**Task.** Radicals must reach the bottom of a hole 30 radii deep with at least 0.05 of their mouth flux. Two wall linings are available: one loses no radicals, the other loses 1% per impact, but the labels are missing. Calculated test holes P and Q, one with each lining, have different, undisclosed depths and the same bottom flux. Which lining do you choose?

The model assumes diffuse rebounds, no gas collisions and a bottom that consumes every arrival.

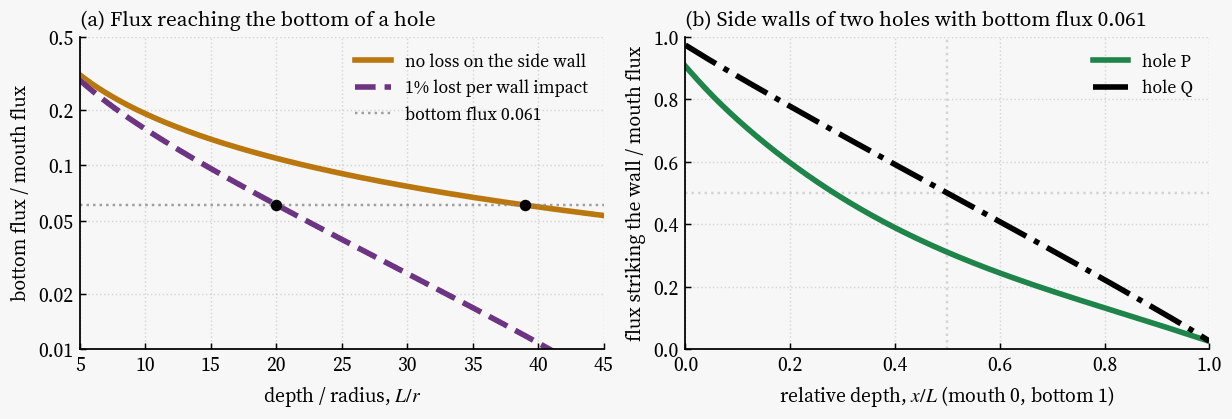

**Solution.** The bottom acts like an open exit. Imagine feeding equal gas in through that end too. With a lossless wall, the full mouth flux would then strike the wall everywhere, and at half depth each end would supply exactly half of it. So the lossless curve in (b) must pass through the point where the dotted lines at 0.5 cross. Only one does, and the sag of the other reveals its loss.

**Choose lining Q.** In (a), the solid curve at $L/r=30$ gives about 0.077, and $0.077/0.05\approx1.5$: a margin of roughly 50%. The dashed curve there supplies only about half the need.

The hidden depths follow as well: drop from each black dot in (a) to the axis. The hole with the lossless wall is almost twice as deep, for the same bottom flux.